# Open-base breakdown and reach-through in a symmetric NPT IGBT

## Premises and conventions

I treat the blocking IGBT as a one-dimensional p-n-p structure: p collector, uniformly doped n base of metallurgical width $W$ and donor density $N_D$, p body. The gate is off, so no channel feeds electrons into the base. The source is shorted to the body and injects nothing. The n base therefore has no terminal of its own, and in steady state the same total current density $J$ crosses both junctions.

In forward blocking the body junction is reverse biased and the collector junction injects holes. In reverse blocking the two junctions exchange roles. I give both injecting junctions the same emitter efficiency $\gamma$, with $0<\gamma\le 1$ and independent of current, so one calculation covers both polarities.

My other premises are:

1. The p regions are doped so heavily that the depletion layer lies in the n base. Its space charge is $qN_D$, without mobile carriers.
2. The applied voltage magnitude $V$ drops entirely across this layer. I set the built-in voltage, the forward junction voltage and the width of the forward junction to zero.
3. Holes in the neutral base move by diffusion at low injection, with diffusion coefficient $D_p$, lifetime $\tau_p$ and $L_p=\sqrt{D_p\tau_p}$.
4. Electrons and holes have the same ionisation coefficient, $\alpha(E)=AE^7$, with $E$ the field magnitude.
5. Blocking ends when $J$ diverges or when the depletion layer reaches the opposite junction, whichever comes first.

All current densities below are magnitudes, counted positive in the direction of hole flow from the injecting to the blocking junction.

## Depletion layer

I put $x=0$ at the blocking junction and let $x$ point into the base. With $\kappa=qN_D/\varepsilon$, where $\varepsilon=\varepsilon_r\varepsilon_0$, Poisson's equation and $E(w)=0$ give

$$E(x)=\kappa(w-x),\qquad V=\int_0^w E\,dx=\frac{\kappa w^2}{2},\qquad w=\sqrt{\frac{2\varepsilon V}{qN_D}} .$$

Setting $w=W$ defines the reach-through voltage:

$$V_{RT}=\frac{qN_DW^2}{2\varepsilon}.$$

## Hole transport through the neutral base

The neutral base has width $u=W-w$. I measure $y$ from the injecting junction. The excess hole density $\delta p$ obeys $\delta p''=\delta p/L_p^2$, with $\delta p(0)=\Delta$ at the injecting junction. At the depletion edge the hole density is zero, so $\delta p(u)=-p_0$, where $p_0$ is the equilibrium hole density. The solution is

$$\delta p(y)=\frac{\Delta\sinh[(u-y)/L_p]-p_0\sinh(y/L_p)}{\sinh(u/L_p)} .$$

The hole current density is $-qD_p\,\delta p'(y)$. At the two ends it equals

$$j_p^{\rm in}=\frac{qD_p}{L_p}\,\frac{\Delta\cosh(u/L_p)+p_0}{\sinh(u/L_p)},\qquad
j_p^{\rm out}=\frac{qD_p}{L_p}\,\frac{\Delta+p_0\cosh(u/L_p)}{\sinh(u/L_p)} .$$

Eliminating $\Delta$ and using $\cosh^2-1=\sinh^2$, I get

$$j_p^{\rm out}=\alpha_T\,j_p^{\rm in}+\frac{qD_pp_0}{L_p}\tanh\frac{u}{L_p},\qquad \alpha_T=\frac{1}{\cosh[(W-w)/L_p]} .$$

The first term is the transported part of the injected current. The second does not depend on injection, so I count it as leakage. By the definition of emitter efficiency, $j_p^{\rm in}=\gamma J$.

## Multiplication in the depletion layer

Holes travel towards $x=0$ and gain current from ionisation and from thermal generation at a rate $G$ per volume:

$$-\frac{dj_p}{dx}=\alpha(E)\,(j_p+j_n)+qG=\alpha(E)J+qG .$$

The last step holds because $j_p+j_n=J$ is independent of $x$. Integrating from $0$ to $w$, with $j_p(0)=J-j_n(0)$ and $j_p(w)=j_p^{\rm out}$, gives

$$J=\Phi_i J+\gamma\alpha_T J+J_L,\qquad \Phi_i=\int_0^w\alpha(E)\,dx .$$

Here $J_L$ collects three positive leakage terms: the electron current $j_n(0)$ entering from the p side, the generation current $q\int_0^wG\,dx$, and the $\tanh$ term above.

The triangular field makes the ionisation integral elementary:

$$\Phi_i=A\kappa^7\int_0^w(w-x)^7dx=\frac{A\kappa^7w^8}{8}.$$

For the junction alone, without hole injection, $J$ diverges at $\Phi_i=1$. Eliminating $w$ with $V=\kappa w^2/2$ turns this condition into the plane-junction breakdown voltage:

$$BV_{pp}=\frac12\left(\frac{8}{A\kappa^3}\right)^{1/4}\propto N_D^{-3/4},\qquad \Phi_i=\left(\frac{V}{BV_{pp}}\right)^4 .$$

The multiplication factor is then

$$M(V)=\frac{1}{1-\Phi_i}=\frac{1}{1-(V/BV_{pp})^4},$$

so the exponent 4 follows from the seventh power in $\alpha(E)$.

## The blocking condition

Solving the current balance for $J$ gives

$$J=\frac{J_L}{1-\Phi_i-\gamma\alpha_T}=\frac{MJ_L}{1-\gamma\alpha_TM}.$$

At small $V$ the denominators are positive. The current diverges when

$$\boxed{\;\frac{\gamma M(V)}{\cosh[(W-w(V))/L_p]}=1\;}\quad\Longleftrightarrow\quad \left(\frac{V}{BV_{pp}}\right)^4+\frac{\gamma}{\cosh[(W-w)/L_p]}=1 .$$

In the second form both terms on the left grow with $V$ while $w<W$, so there is at most one root before reach-through. At $w=W$ the left side equals $(V_{RT}/BV_{pp})^4+\gamma$. This leaves two cases:

- If $(V_{RT}/BV_{pp})^4>1-\gamma$, the root lies below $V_{RT}$, and open-base breakdown ends blocking.
- Otherwise the current does not diverge below $V_{RT}$, and the blocking voltage is $V_B=V_{RT}$.

In the first case $\Phi_i=1-\gamma\alpha_T<1$, hence $V_B<BV_{pp}$. In the second, $(V_{RT}/BV_{pp})^4\le 1-\gamma<1$, hence again $V_B<BV_{pp}$. Altogether

$$V_B<BV_{pp}(N_D),\qquad V_B\le V_{RT}(N_D,W).$$

For $\gamma=1$ the first case applies at every doping, and the second inequality is strict as well.

## Why each width has an optimum doping

At fixed $W$, $V_{RT}\propto N_D$ vanishes for $N_D\to0$, and $BV_{pp}\propto N_D^{-3/4}$ vanishes for $N_D\to\infty$. The blocking voltage is positive, continuous in $N_D$ and bounded by both, so it has a maximum at a finite doping.

For $\gamma=1$ I can locate this maximum. Raising $\gamma$ raises the left side of the blocking condition, so $\gamma=1$ gives the lowest blocking voltage at each doping. The condition now reads

$$\frac{A\kappa^7w^8}{8}=1-\frac{1}{\cosh z},\qquad z=\frac{W-w}{L_p}.$$

Solved for $\kappa$, it gives a doping that falls steadily from infinity to zero as $w$ runs from $0$ to $W$. Each doping thus belongs to one $w$, and I may maximise over $w$ instead. Inserting $\kappa$ into $V=\kappa w^2/2$ yields

$$V_B=\frac12\left[\frac{8w^6}{A}\left(1-\frac{1}{\cosh z}\right)\right]^{1/7}.$$

At fixed $W$, $dz/dw=-1/L_p$. The logarithmic derivative of the product $w^6(1-1/\cosh z)$ is therefore

$$\frac{6}{w}-\frac{\tanh z}{L_p(\cosh z-1)}=\frac6w-\frac{1}{L_p\cosh z\,\tanh(z/2)},$$

where I used $(\cosh z-1)/\sinh z=\tanh(z/2)$. As $w$ rises, $z$ falls, so the first term decreases and the subtracted term increases. The derivative starts at $+\infty$ for $w\to0$ and ends at $-\infty$ for $w\to W$. It changes sign once, from plus to minus, so there is one maximum:

$$w_*=6L_p\cosh z\,\tanh\frac z2,\qquad W=w_*+zL_p .$$

Both $w_*$ and $W$ increase with $z$ from zero to infinity, and so does the maximum voltage. Each $W$ therefore has one optimum. Conversely, the optimum for a required voltage gives the thinnest base that can block it.

## Illustration: a 600 V symmetric silicon device

I ask for the thinnest base that blocks 600 V in both directions with $\tau_p=$ 1 µs. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The remaining inputs are assumed model parameters: $D_p=$ 12 cm²/s, $A=$ 2 × 10⁻³⁵ cm⁶/V⁷ and $\gamma=1$. The results below belong to this model.

The diffusion length is $L_p=$ 34.6 µm. I insert $w_*(z)$ into the formula for $V_B$, set the result to 600 V and solve for $z$:

- $z=$ 0.546
- depletion width $w_*=$ 63.8 µm
- neutral base $zL_p=$ 18.9 µm
- total base width $W=$ 82.7 µm
- doping $N_D=2\varepsilon V_B/(qw_*^2)=$ 1.90 × 10¹⁴ cm⁻³

At this point $\alpha_T=$ 0.867 and $M=$ 1.15, whose product is 1.

Keeping $W$ fixed, I solve the blocking condition again at half and at twice the optimum doping:

| $N_D$ (cm⁻³) | $BV_{pp}$ (V) | $V_{RT}$ (V) | $V_B$ (V) |
|---:|---:|---:|---:|
| 9.52 × 10¹³ | 1670 | 504 | 460 |
| 1.90 × 10¹⁴ | 994 | 1010 | 600 |
| 3.81 × 10¹⁴ | 591 | 2020 | 486 |

Each $V_B$ lies below both ceilings in its row. At half the optimum doping reach-through is the lower ceiling, and at twice the optimum doping it is plane-junction breakdown. Both changes lower the blocking voltage.

The blocking voltage peaks close to the doping at which its two ceilings cross, and lies well below both there. The curves show $V_B$, $V_{RT}$ and $BV_{pp}$ against $N_D$, with $W=$ 82.7 µm, $L_p=$ 34.6 µm and $\gamma=1$ held fixed.

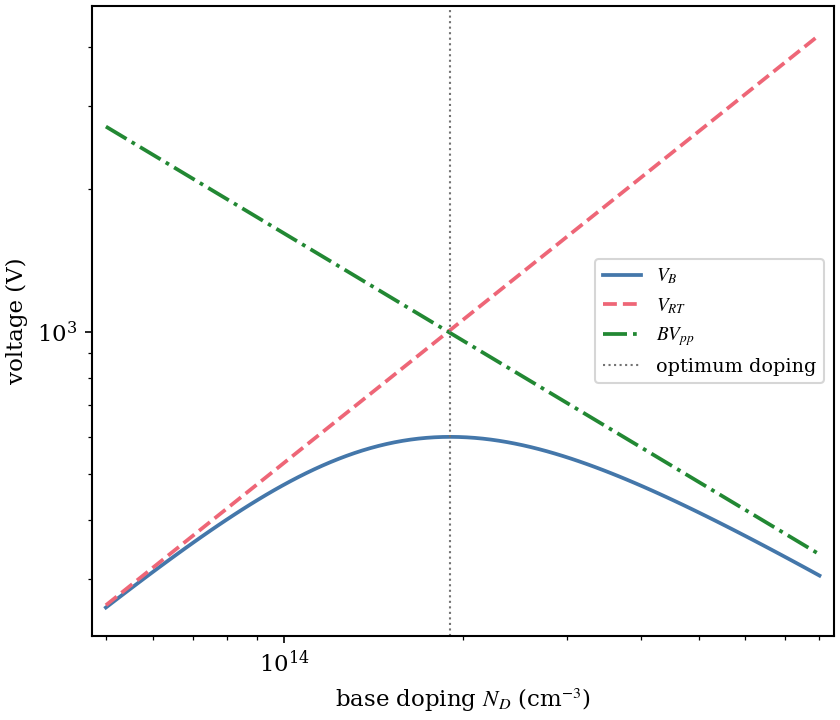

The first row also shows the effect of $\gamma$. There $1-(V_{RT}/BV_{pp})^4=$ 0.992. With an emitter efficiency below this value, blocking at that doping ends by reach-through at 504 V. At the optimum doping and $\gamma=1$, the model base of 82.7 µm blocks 600 V in either direction.